\section*{Inferring an Er$^{3+}$ doublet and its couplings from three resonance fields}

An electron paramagnetic resonance spectrometer sweeps the field $B$ at fixed frequency $\nu$. The following readings, made for this exercise, represent dilute Er$^{3+}$ on cubic sites in silver at $\nu=9.400$~GHz. The model sample is assumed to contain nuclei of spin $I=0$, giving one line at $B_0$, and of spin $I=7/2$, giving eight hyperfine lines from $B_1$ to $B_8$:
\begin{equation}
B_0=98.2~\mathrm{mT},\qquad B_1=71.2~\mathrm{mT},\qquad B_8=123.2~\mathrm{mT}.
\end{equation}
Each field has an independent standard error $\sigma=0.1$~mT. All share a calibration factor with an independent relative standard error $\kappa=0.1$\,\%, and $\nu$ is taken as error-free. We seek the resonating doublet, the ion's hyperfine constant $A_J$ and its exchange coupling to the conduction electrons.

\subsection*{The effective spin}

The model keeps the Hund's-rule multiplet of angular momentum $J$, with Land\'e factor $g_J$. Angular momenta are in units of $\hbar$, the electron $g$ factor is 2, and $\mu_B$ is the Bohr magneton. The crystal field is assumed to leave a Kramers doublet $|\pm\rangle$ lowest, within which
\begin{equation}
H=g_J\mu_B\,\mathbf B\cdot\mathbf J+A_J\,\mathbf I\cdot\mathbf J
\end{equation}
is treated to first order. Nuclear Zeeman and quadrupole terms are omitted.

Take $z$ along a fourfold axis, so that each state contains $J_z$ eigenvalues $m$ differing by multiples of 4. Label the pair so that the $m$ of $|+\rangle$ exceed those of $|-\rangle$ by 1 modulo 4. Then $J_+=J_x+iJ_y$ has the single element $\langle+|J_+|-\rangle$ in the doublet, and time reversal makes the diagonal elements of $J_z$ opposite. Thus $\mathbf J$ acts as an effective spin $\mathbf S$ of size $1/2$, with $J_z\to\lambda_\parallel S_z$ and $J_{x,y}\to\lambda_\perp S_{x,y}$, where
\begin{equation}
\lambda_\parallel=2\langle+|J_z|+\rangle,\qquad \lambda_\perp=\langle+|J_+|-\rangle .
\end{equation}
The phase of $|-\rangle$ is chosen to make $\lambda_\perp$ real, with the sign of $\lambda_\parallel$. Both terms of $H$ contain $\mathbf J$, so
\begin{equation}\label{eq:ratio}
g_{\parallel,\perp}=g_J\lambda_{\parallel,\perp},\qquad A_{\parallel,\perp}=A_J\lambda_{\parallel,\perp},\qquad
\frac{A_\parallel}{g_\parallel}=\frac{A_\perp}{g_\perp}=\frac{A_J}{g_J}.
\end{equation}

Cubic symmetry gives $\lambda_\parallel=\lambda_\perp=\lambda$. It splits $J=15/2$ into three quartets and two doublets: $\Gamma_6$, which transforms like a spin $1/2$, and $\Gamma_7$. Each doublet type occurs once, so its states are independent of the crystal-field strengths and follow from diagonalising the cubic invariant $J_x^4+J_y^4+J_z^4$. The same construction serves for $J=5/2$ and $7/2$:

\begin{center}
\begin{tabular}{lcclcc}
Ion, $J$ & $g_J$ & Doublet & $|+\rangle$ in the basis $|m\rangle$ & $\lambda$ & $|g|$\\ \hline
Ce$^{3+}$, $5/2$ & $6/7$ & $\Gamma_7$ & $(|\frac52\rangle-\sqrt5\,|{-\frac32}\rangle)/\sqrt6$ & $-5/3$ & $10/7$\\
Yb$^{3+}$, $7/2$ & $8/7$ & $\Gamma_7$ & $(\sqrt3\,|\frac52\rangle-|{-\frac32}\rangle)/2$ & $3$ & $24/7$\\
 & & $\Gamma_6$ & $(\sqrt7\,|\frac12\rangle+\sqrt5\,|{-\frac72}\rangle)/\sqrt{12}$ & $-7/3$ & $8/3$\\
Er$^{3+}$, $15/2$ & $6/5$ & $\Gamma_7$ & $(\sqrt{77}\,|\frac{13}{2}\rangle+\sqrt{65}\,|\frac52\rangle-\sqrt{39}\,|{-\frac32}\rangle-\sqrt{11}\,|{-\frac{11}{2}}\rangle)/\sqrt{192}$ & $17/3$ & $34/5$\\
 & & $\Gamma_6$ & $(\sqrt7\,|\frac92\rangle+\sqrt{99}\,|\frac12\rangle+\sqrt{21}\,|{-\frac72}\rangle+\sqrt{65}\,|{-\frac{15}{2}}\rangle)/\sqrt{192}$ & $-5$ & $6$
\end{tabular}
\end{center}

In the metal, add an exchange term $-J_{\rm ex}\mathbf S_f\cdot\mathbf s$, where $\mathbf S_f=(g_J-1)\mathbf J$ is the 4f spin. Replace the conduction spin per atom by its Pauli average $\langle\mathbf s\rangle=-\rho\mu_B\mathbf B$, with $\rho$ the Fermi-level density of states per atom and spin direction. This changes the Zeeman term and leaves the hyperfine term intact:
\begin{equation}\label{eq:metal}
g=\lambda g^*,\qquad g^*=g_J+(g_J-1)\eta,\qquad \eta=J_{\rm ex}\rho,\qquad A=\lambda A_J .
\end{equation}

\subsection*{Line positions}

The doublet Hamiltonian is $\epsilon S_z+A\,\mathbf I\cdot\mathbf S$, with $\epsilon=g\mu_BB$. Reversing $g$ amounts to rotating both spins, and reversing both $g$ and $A$ reverses all energies. Neither changes the line positions, so $g$, $A$ and $\lambda$ now denote magnitudes.

For $I=0$, $h\nu=g\mu_BB_0$. For $I=7/2$, the projection $M$ of $\mathbf S+\mathbf I$ on $z$ is conserved. The states $M=\pm4$ have energies $(IA\pm\epsilon)/2$, and the remaining $2\times2$ blocks give
\begin{equation}
E_\pm(M)=-\frac A4\pm\frac12\sqrt{\epsilon^2+2MA\epsilon+A^2(I+\tfrac12)^2}.
\end{equation}
The line $B_1$ joins $E_-(3)$ to $M=4$, and $B_8$ joins $M=-4$ to $E_+(-3)$. With upper signs for $B_1$,
\begin{equation}
h\nu=\frac\epsilon2\pm2A+\frac12\sqrt{\epsilon^2\pm6A\epsilon+A^2(I+\tfrac12)^2}.
\end{equation}
Isolating the root and squaring cancels $\epsilon^2$. For $a=A/h\nu<1/4$,
\begin{equation}\label{eq:fields}
\frac{B_{1,8}}{B_0}=\frac{1\mp4a}{1\mp a/2},\qquad
r\equiv\frac{B_8-B_1}{B_0}=\frac{7a}{1-a^2/4}.
\end{equation}

\subsection*{Inversion}

Solving for the parameters gives
\begin{equation}
g=\frac{h\nu}{\mu_BB_0},\quad \eta=\frac{g/\lambda-g_J}{g_J-1},\quad
a=\frac{2r}{7+\sqrt{49+r^2}},\quad |A_J|=\frac{a\,h\nu}{\lambda}.
\end{equation}
The data yield $g=6.839$, $r=0.5295$ and $A/h=710$~MHz. With $\eta$ unrestricted, either erbium doublet fits, so we add the assumed bound $|\eta|\le0.2$. Then $\Gamma_6$, which needs $\eta=0.84$, is excluded, while $\Gamma_7$ is admitted with $\eta=0.035$.

Three readings for two continuous unknowns leave one check. Equation~\eqref{eq:fields} returns $B_1=71.22$~mT and $B_8=123.22$~mT, both within $\sigma$ of the readings.

The inversion for $A$ and its check can be followed in the plot, which shows $B_1$ and $B_8$ from Eq.~\eqref{eq:fields} against $A/h$ at fixed $B_0=98.2$~mT and $\nu=9.400$~GHz. The two lines spread from $B_0$ as $A$ grows, and their separation equals the measured 52.0~mT at $A/h=710$~MHz. The check is that each curve also meets its own reading there, with the midpoint of the pair lying 1.0~mT below $B_0$ because both curves bend slightly downward.

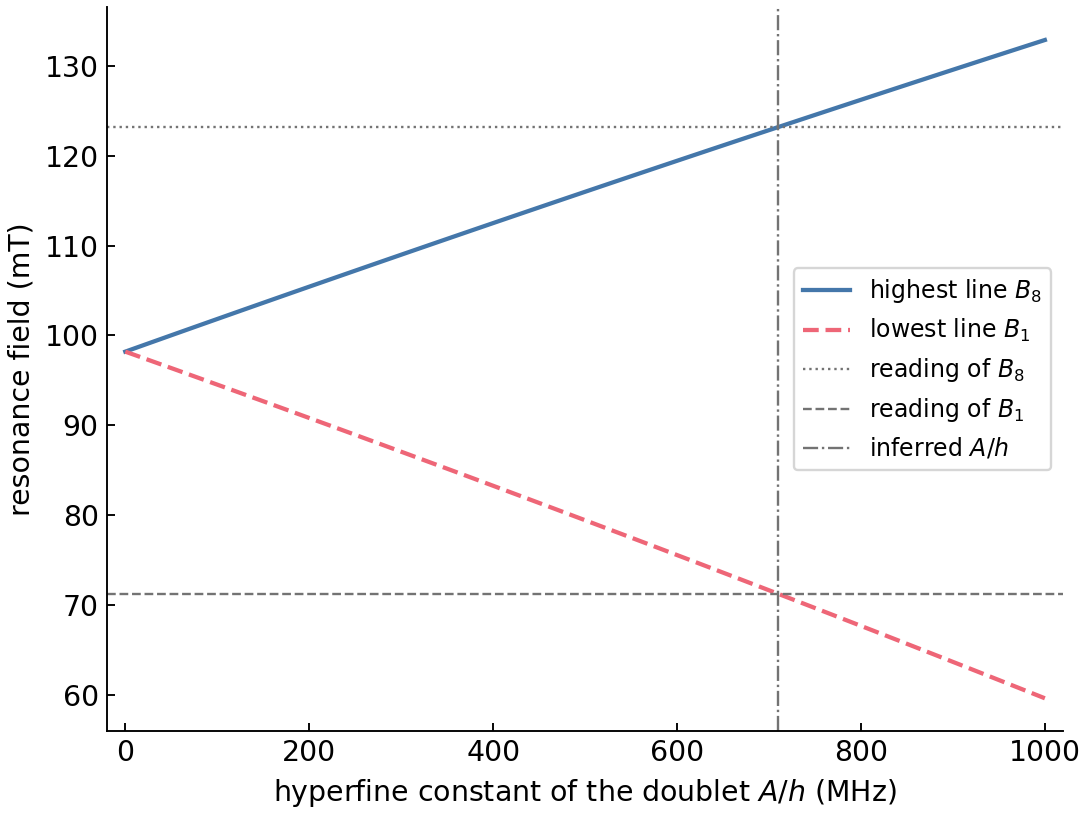

\subsection*{How the errors carry through}

Let $\delta B_i$ be the reading errors and $\delta c$ the relative calibration error, which cancels in $r$. To first order,
\begin{equation}
\delta\eta=-\frac{g^*}{g_J-1}\left(\frac{\delta B_0}{B_0}+\delta c\right),\qquad
\delta a=\frac{\delta B_8-\delta B_1-r\,\delta B_0}{r'B_0},
\end{equation}
where $r'=dr/da=7(1+a^2/4)/(1-a^2/4)^2$. Independent contributions add in quadrature. With $u=\sqrt{(\sigma/B_0)^2+\kappa^2}$, the relative error of $g$,
\begin{equation}
\sigma_\eta=\frac{g^*u}{g_J-1},\qquad
\sigma_{A_J}=\frac{h\nu}{\lambda}\,\frac{\sigma\sqrt{2+r^2}}{r'B_0},\qquad
C=\frac{r}{\sqrt{2+r^2}}\,\frac{\sigma}{uB_0}.
\end{equation}
Here $C$ is the correlation coefficient of $\eta$ and $|A_J|$, which arises from the shared $\delta B_0$. The model's parameters for $\Gamma_7$ are
\begin{equation}
\eta=0.035\pm0.009,\qquad
|A_J|/h=(125.3\pm0.4)~\mathrm{MHz},\qquad C=0.25.
\end{equation}

Because $\eta$ comes from the difference $g^*-g_J$, the relative error of $g$ is multiplied by $g^*/(g^*-g_J)=175$: 0.14\,\% in $g$ becomes 25\,\% in $\eta$. The hyperfine constant is independent of the field calibration and is fixed to 0.29\,\%.

By Eq.~\eqref{eq:metal}, the ratio in Eq.~\eqref{eq:ratio} becomes $A/g=|A_J|/g^*$ in the metal. Using $g_J$ there with the measured $g$ would give $|A_J|/h=124.6$~MHz, too low by 2.0 standard errors.